# Spin Coulomb drag and the $1/q^2$ spin kernel

**Premises and conventions.** A homogeneous, unpolarised gas of electrons of density $n$, mass $m$ and charge $-e$ moves in a rigid neutralising background. Each spin species has mean density $n/2$, spin flips are excluded, and $s=n_\uparrow-n_\downarrow$ is the spin density. The dimension is $d=3$ unless $d=2$ is stated. Units are SI, with $a_B=4\pi\varepsilon_0\hbar^2/me^2$ and $E_h=\hbar^2/ma_B^2$. The symbols $k_F$, $v_F$, $E_F$ refer to the free gas, for which $n=k_F^3/3\pi^2$ and the density of states is $\chi_0=3n/2E_F$. We take $k_BT\ll E_F$. Perturbations are linear and vary as $e^{i(qx-\omega t)}$.

## Problem 1. Friction and transresistivity

By momentum conservation and Galilean invariance, the force densities that the two species exert on each other are opposite and depend on their relative velocity. Define the drag rate $\gamma(\omega)$ by

$$F_\uparrow=-F_\downarrow=-\frac{mn}{4}\,\gamma(\omega)\,(v_\uparrow-v_\downarrow),\tag{1}$$

and write $\gamma$ for $\gamma(0)$. Each species also loses momentum to a lattice at the rate $1/\tau$. Find the static resistivity matrix, $E_\sigma=\sum_{\sigma'}\rho_{\sigma\sigma'}j_{\sigma'}$, where $-eE_\sigma$ is the driving force on an electron of spin $\sigma$.

**Solution.** Dividing (1) by $n/2$ gives the friction per electron. The steady force balance is

$$0=-eE_\uparrow-\frac{mv_\uparrow}{\tau}-\frac{m\gamma}{2}(v_\uparrow-v_\downarrow),$$

and likewise with the arrows exchanged. With $j_\sigma=-env_\sigma/2$ and $\rho_D=m/ne^2\tau$,

$$E_\uparrow=2\rho_Dj_\uparrow+\frac{m\gamma}{ne^2}(j_\uparrow-j_\downarrow).$$

Hence $\rho_{\uparrow\uparrow}=2\rho_D+|\rho_{\uparrow\downarrow}|$ and

$$\rho_{\uparrow\downarrow}=-\frac{m\gamma}{ne^2},\qquad \gamma=\frac{ne^2|\rho_{\uparrow\downarrow}|}{m}.\tag{2}$$

The drag drops out of a pure charge current, for which $j_\uparrow=j_\downarrow$.

## Problem 2. Spin diffusion

A spin density shifts the chemical potentials by $\delta\mu_\uparrow=-\delta\mu_\downarrow=s/\chi_s$. This defines the static spin susceptibility $\chi_s$, whose free value is $\chi_0$. Find the diffusion constant for profiles that vary slowly on the scales $\tau$ and $v_F\tau$.

**Solution.** The driving forces are $-eE_\sigma=-\nabla\mu_\sigma$, so $E_\uparrow-E_\downarrow=2\nabla s/e\chi_s$. Problem 1 gives

$$E_\uparrow-E_\downarrow=2\,(\rho_D+|\rho_{\uparrow\downarrow}|)\,(j_\uparrow-j_\downarrow).$$

The spin current $-(j_\uparrow-j_\downarrow)/e$ therefore equals $-D_s\nabla s$, with

$$D_s=D_0\,\frac{\chi_0/\chi_s}{1+|\rho_{\uparrow\downarrow}|/\rho_D},\qquad D_0=\frac{1}{e^2\chi_0\rho_D}=\frac{v_F^2\tau}{3}.\tag{3}$$

By (2), $|\rho_{\uparrow\downarrow}|/\rho_D=\gamma\tau$.

## Problem 3. The singular kernel

In Problems 3 to 7 the lattice is omitted. The exchange-correlation kernel is defined by $\delta V_\sigma=\sum_{\sigma'}f_{\sigma\sigma'}\delta n_{\sigma'}$. The potential $\delta V_\sigma$ reproduces the friction (1) and the remaining exchange-correlation forces, taken to be divergences of stresses linear in the velocity gradients. Find $f_-=(f_{\uparrow\uparrow}-f_{\uparrow\downarrow})/2$ for $q\to0$ at fixed $\omega\neq0$.

**Solution.** The continuity equation gives $\delta n_\sigma=nqv_\sigma/2\omega$, so $v_\uparrow-v_\downarrow=2\omega s/nq$. Equating the friction per electron to $-iq\,\delta V_\uparrow$ gives

$$\delta V_\uparrow=-\delta V_\downarrow=-\frac{i\omega m\gamma(\omega)}{nq^2}\,s.$$

The stress forces are of order $q^2v_\sigma$ and contribute to the kernel at order $q^0$. Since $(\delta V_\uparrow-\delta V_\downarrow)/2=f_-s$,

$$f_-(q,\omega)\to\frac{A(\omega)}{q^2},\qquad A(\omega)=-\frac{i\omega m\gamma(\omega)}{n}.\tag{4}$$

The singular terms cancel in the charge combination $f_{\uparrow\uparrow}+f_{\uparrow\downarrow}$. A kernel that stays finite as $q\to0$ has $A=0$ and describes no drag.

## Problem 4. The infinite-frequency limit

For $\omega\to\infty$, take the pair distribution $g_{\uparrow\downarrow}(r)$ to be carried along by the motion without readjusting. Find $A(\infty)$ for the Coulomb interaction $v(r)=e^2/4\pi\varepsilon_0r$.

**Solution.** Let $\xi$ be the displacement of the up electrons relative to the down electrons. Then $v_\uparrow-v_\downarrow=-i\omega\xi$, and (1) and (4) give $F_\uparrow=-(n^2/4)A\xi$.

The Hartree energy is unchanged, because the charge density stays uniform. The up-down correlation energy per volume is

$$U(\xi)=\frac{n^2}{4}\int d^3r\,[g_{\uparrow\downarrow}(r)-1]\,v(|\mathbf r+\boldsymbol\xi|).$$

By isotropy the linear term vanishes, and the quadratic term of $v$ averages to $\xi^2\nabla^2v/6$. With $\nabla^2v=-(e^2/\varepsilon_0)\,\delta(\mathbf r)$,

$$U(\xi)-U(0)=\frac{n^2e^2}{24\varepsilon_0}\,[1-g_{\uparrow\downarrow}(0)]\,\xi^2 .$$

Comparing $F_\uparrow=-dU/d\xi$ with the form above yields

$$A(\infty)=\frac{e^2}{3\varepsilon_0}\,[1-g_{\uparrow\downarrow}(0)].\tag{5}$$

In Gaussian units the prefactor is $4\pi e^2/3$. The limit is real, so the force is elastic: the correlation hole acts as a spring between the species.

## Problem 5. The dissipative part

Treat each species as a rigidly drifting free Fermi gas in equilibrium, coupled to the other by a static interaction with Fourier transform $W(q)$. Find $\operatorname{Re}\gamma(\omega)$ to second order in $W$.

**Solution.** A displacement $\xi_0\cos\omega t$ adds $-\hat F\xi_0\cos\omega t$ to the Hamiltonian. In a volume $\mathcal V$, with density components $\hat n_{\sigma,\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_{j\sigma}}$, the force on the up electrons is

$$\hat F=-\frac{i}{\mathcal V}\sum_{\mathbf q}q_xW(q)\,\hat n_{\uparrow,-\mathbf q}\,\hat n_{\downarrow,\mathbf q}.$$

Let $S_F(\omega)$ be its fluctuation spectrum, normalised to $\int S_F\,d\omega=\langle\hat F^2\rangle/\mathcal V$. The net power absorbed per volume according to the golden rule equals the mean frictional power from (1):

$$\frac{\pi\omega\xi_0^2}{2\hbar}\left(1-e^{-\hbar\omega/k_BT}\right)S_F(\omega)=\frac{mn}{8}\,\omega^2\xi_0^2\operatorname{Re}\gamma(\omega).$$

At this order the species fluctuate independently, so $S_F$ is a convolution of two density spectra. By the fluctuation-dissipation theorem each is $(\hbar/\pi)[1+N(\omega)]L(q,\omega)$, where $N(\omega)=1/(e^{\hbar\omega/k_BT}-1)$ and

$$L(q,\omega)=\pi\int\frac{d^dk}{(2\pi)^d}\,(p_{\mathbf k}-p_{\mathbf k+\mathbf q})\,\delta(\hbar\omega-\epsilon_{\mathbf k+\mathbf q}+\epsilon_{\mathbf k}).$$

Here $p_{\mathbf k}$ is the Fermi occupation and $\epsilon_{\mathbf k}=\hbar^2k^2/2m$. For two frequencies that add up to $\omega$, $(1-e^{-\hbar\omega/k_BT})(1+N_1)(1+N_2)=1+N_1+N_2$. Averaging $q_x^2$ to $q^2/d$ gives

$$\operatorname{Re}\gamma(\omega)=\frac{4\hbar}{\pi mn\omega}\int\frac{d^dq}{(2\pi)^d}\,\frac{q^2W^2}{d}\int_{-\infty}^{\infty}d\omega'\,L(q,\omega')L(q,\omega-\omega')\,[1+N(\omega')+N(\omega-\omega')].\tag{6}$$

## Problem 6. Low temperature and low frequency

Evaluate (6) to leading order for $\hbar\omega,\,k_BT\ll E_F$:

(a) for $d=3$, with the Thomas-Fermi interaction $W=e^2/[\varepsilon_0(q^2+\kappa^2)]$, where $\kappa^2=e^2\chi_0/\varepsilon_0=4k_F/\pi a_B$;

(b) for $d=2$ and $\omega=0$, with a bounded, smooth $W$ and $W(2k_F)\neq0$.

**Solution.** At low energy $p_{\mathbf k}-p_{\mathbf k+\mathbf q}\to\hbar\omega\,\delta(\epsilon_{\mathbf k}-E_F)$. Both states then lie on the Fermi surface, so $q<2k_F$, and the angular integral gives

$$L_{3D}=\frac{m^2\omega}{4\pi\hbar^3q},\qquad L_{2D}=\frac{m^2\omega}{2\pi\hbar^3k_Fq\sqrt{1-q^2/4k_F^2}}.$$

With $N(-\omega)=-1-N(\omega)$, the frequency integral splits into a zero-temperature part and a thermal part:

$$\int_0^\omega\omega'(\omega-\omega')\,d\omega'+4\omega\int_0^\infty\omega'N(\omega')\,d\omega'=\frac{\omega}{6}\left[\omega^2+\left(\frac{2\pi k_BT}{\hbar}\right)^2\right].$$

(a) Inserting these results in (6),

$$\operatorname{Re}\gamma=\frac{m^3\,[(\hbar\omega)^2+(2\pi k_BT)^2]}{144\pi^5n\hbar^7}\int_0^{2k_F}q^2W^2\,dq .$$

With $b=2k_F/\kappa$, the integral equals $(e^2/\varepsilon_0)^2[\arctan b-b/(1+b^2)]/2\kappa$. Eliminating $e^2/\varepsilon_0=\kappa^2/\chi_0$,

$$\hbar\operatorname{Re}\gamma(\omega)=C\,\frac{(\hbar\omega)^2+(2\pi k_BT)^2}{E_F},\qquad C=\frac{\pi}{24b^3}\left[\arctan b-\frac{b}{1+b^2}\right].\tag{7}$$

The static rate is proportional to $T^2$. By (4),

$$\operatorname{Im}A=-\frac{mC\,\omega}{n\hbar E_F}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right].\tag{8}$$

Thus $\operatorname{Im}A\propto-\omega^3$ at $T=0$, while it is linear in $\omega$ for $\hbar\omega\ll2\pi k_BT$.

(b) The momentum integral is now $\int qW^2\,dq/(1-q^2/4k_F^2)$, which diverges logarithmically at $2k_F$. The form $L_{2D}$ requires $1-q/2k_F\gg k_BT/E_F$, since the states involved lie within about $k_BT$ of the Fermi energy. With this cutoff the leading logarithm is $2k_F^2W(2k_F)^2\ln(E_F/k_BT)$. Using $n=k_F^2/2\pi$,

$$\hbar\gamma\simeq\frac{4\pi}{3}\left[\frac{mW(2k_F)}{2\pi\hbar^2}\right]^2\frac{(k_BT)^2}{E_F}\ln\frac{E_F}{k_BT}.\tag{9}$$

The logarithm comes from backscattering, with momentum transfer near $2\hbar k_F$.

## Problem 7. The high-frequency tail

Find $\operatorname{Im}A$ from (6) for $d=3$ and $T=0$, with the interaction of Problem 6(a), when $q_0=\sqrt{m\omega/\hbar}\gg k_F,\kappa$.

**Solution.** For $q>2k_F$ and positive frequency, $L$ is a peak of area $\pi n/2\hbar$ and half-width $qv_F$, centred at $\hbar q^2/2m$. The convolution confines $q$ to within about $k_F$ of $q_0$. To leading order it equals $(\pi n/2\hbar)^2\,\delta(\omega-\hbar q^2/m)$, and $q^2W\to e^2/\varepsilon_0$. The delta function contributes a factor $m/2\hbar q_0$, so

$$\operatorname{Re}\gamma=\frac{n\,(e^2/\varepsilon_0)^2}{12\pi\hbar^2\omega q_0},\qquad \operatorname{Im}A=-\frac{e^2}{3\varepsilon_0}\sqrt{\frac{E_h}{\hbar\omega}}.\tag{10}$$

At second order in $W$ the tail falls as $\omega^{-1/2}$ and is independent of the density. Its vanishing as $\omega\to\infty$ agrees with the real limit (5).

## Problem 8. A model of sodium at 300 K

Represent sodium by an electron gas with $n=3/[4\pi(r_sa_B)^3]$ and these assumed parameters: $r_s$ = 4, $\tau$ = 30 fs, $\chi_s/\chi_0$ = 1.5 and $g_{\uparrow\downarrow}(0)$ = 0.1. The results are those of this model.

(a) Find $\gamma$, $\rho_{\uparrow\downarrow}$ and $D_s$ at 300 K.

(b) Find $A(\infty)$, and $\operatorname{Im}A$ at $\hbar\omega$ = 0.1 eV. At $q$ = 0.01 nm⁻¹, compare $\operatorname{Im}f_-$ with the constant kernel $f_0$ that reproduces $\chi_s$.

**Solution.** (a) The density fixes the Fermi and screening parameters, and (7), (2) and (3) give the transport coefficients.

| Quantity | Value |
|---|---|
| $n$ | 2.52 × 10²² cm⁻³ |
| $E_F$ | 3.13 eV |
| $k_BT/E_F$ | 0.00825 |
| $b$ | 1.23 |
| $C$ | 0.0281 |
| $\gamma$ | 3.60 × 10¹¹ s⁻¹ |
| $\rho_{\uparrow\downarrow}$ | −5.07 × 10⁻¹⁰ Ω m |
| $\rho_D$ | 4.70 × 10⁻⁸ Ω m |
| $\gamma\tau$ | 0.0108 |
| $D_0$ | 110 cm²/s |
| $D_s$ | 72.7 cm²/s |

The drag factor lowers $D_s$ by 1.1 percent, less than the 33 percent due to the susceptibility factor. The drag would halve $D_s$ for $\tau=1/\gamma$ = 2.78 ps.

(b) Equation (5) gives $A(\infty)$ = 5.43 eV nm. The chosen frequency has $\hbar\omega/E_F$ = 0.032, so we use (8). The quantum $\hbar\omega$ lies below $2\pi k_BT$ = 0.162 eV, so the thermal term is the larger one, and $\operatorname{Im}A$ = −1.70 × 10⁻⁵ eV nm.

The constant kernel follows from $s/\chi_s=s/\chi_0+f_0s$, which gives $\chi_0f_0=\chi_0/\chi_s-1$ = −0.333. At the chosen wave number $qv_F/\omega$ = 0.069, and the long-wavelength form (4) gives $\chi_0\operatorname{Im}f_-$ = −2.05.

Although the drag changes the diffusion constant of the model by 1.1 percent, the imaginary part of its $1/q^2$ term exceeds the constant kernel in magnitude by a factor of 6.2 at this frequency and wave number.

The magnitude $\chi_0|\operatorname{Im}f_-|$ from (4) and (8) is plotted against $\hbar\omega$ at $q$ = 0.01 nm⁻¹, for 300 K, 100 K and $T=0$, with the constant kernel $\chi_0|f_0|$ = 0.333 as a horizontal line. Above $\hbar\omega=2\pi k_BT$ the finite-temperature curves approach the $\omega^3$ law of $T=0$, and below it they bend towards a linear law with a coefficient proportional to $T^2$. At 300 K this thermal part keeps the drag term above the constant kernel over the whole range shown, whereas the two colder curves drop below it at low frequency.

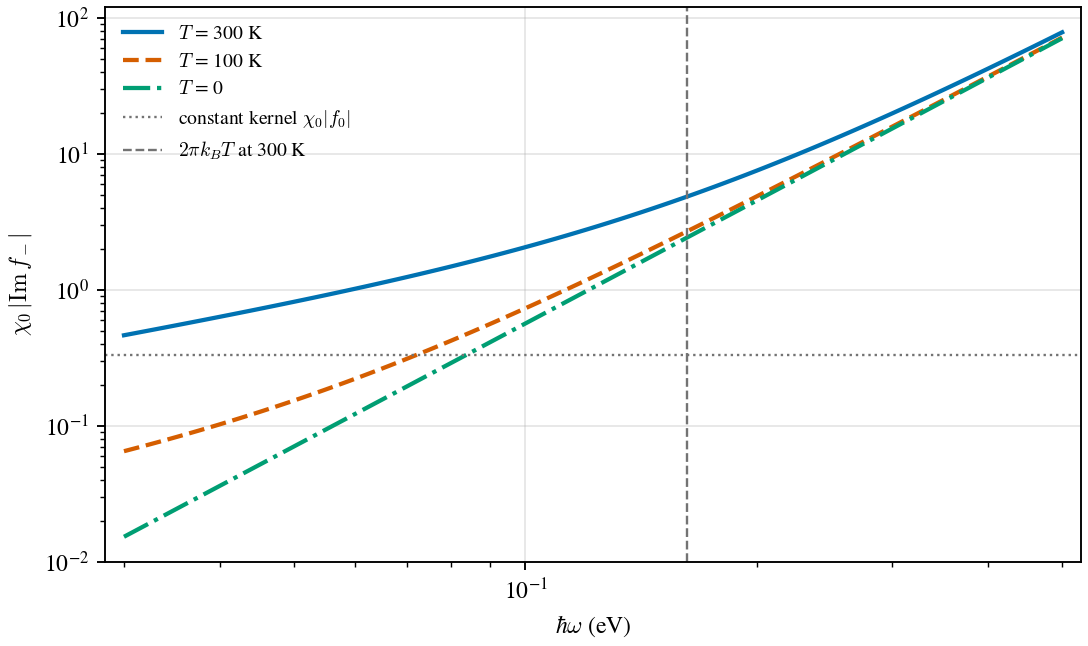

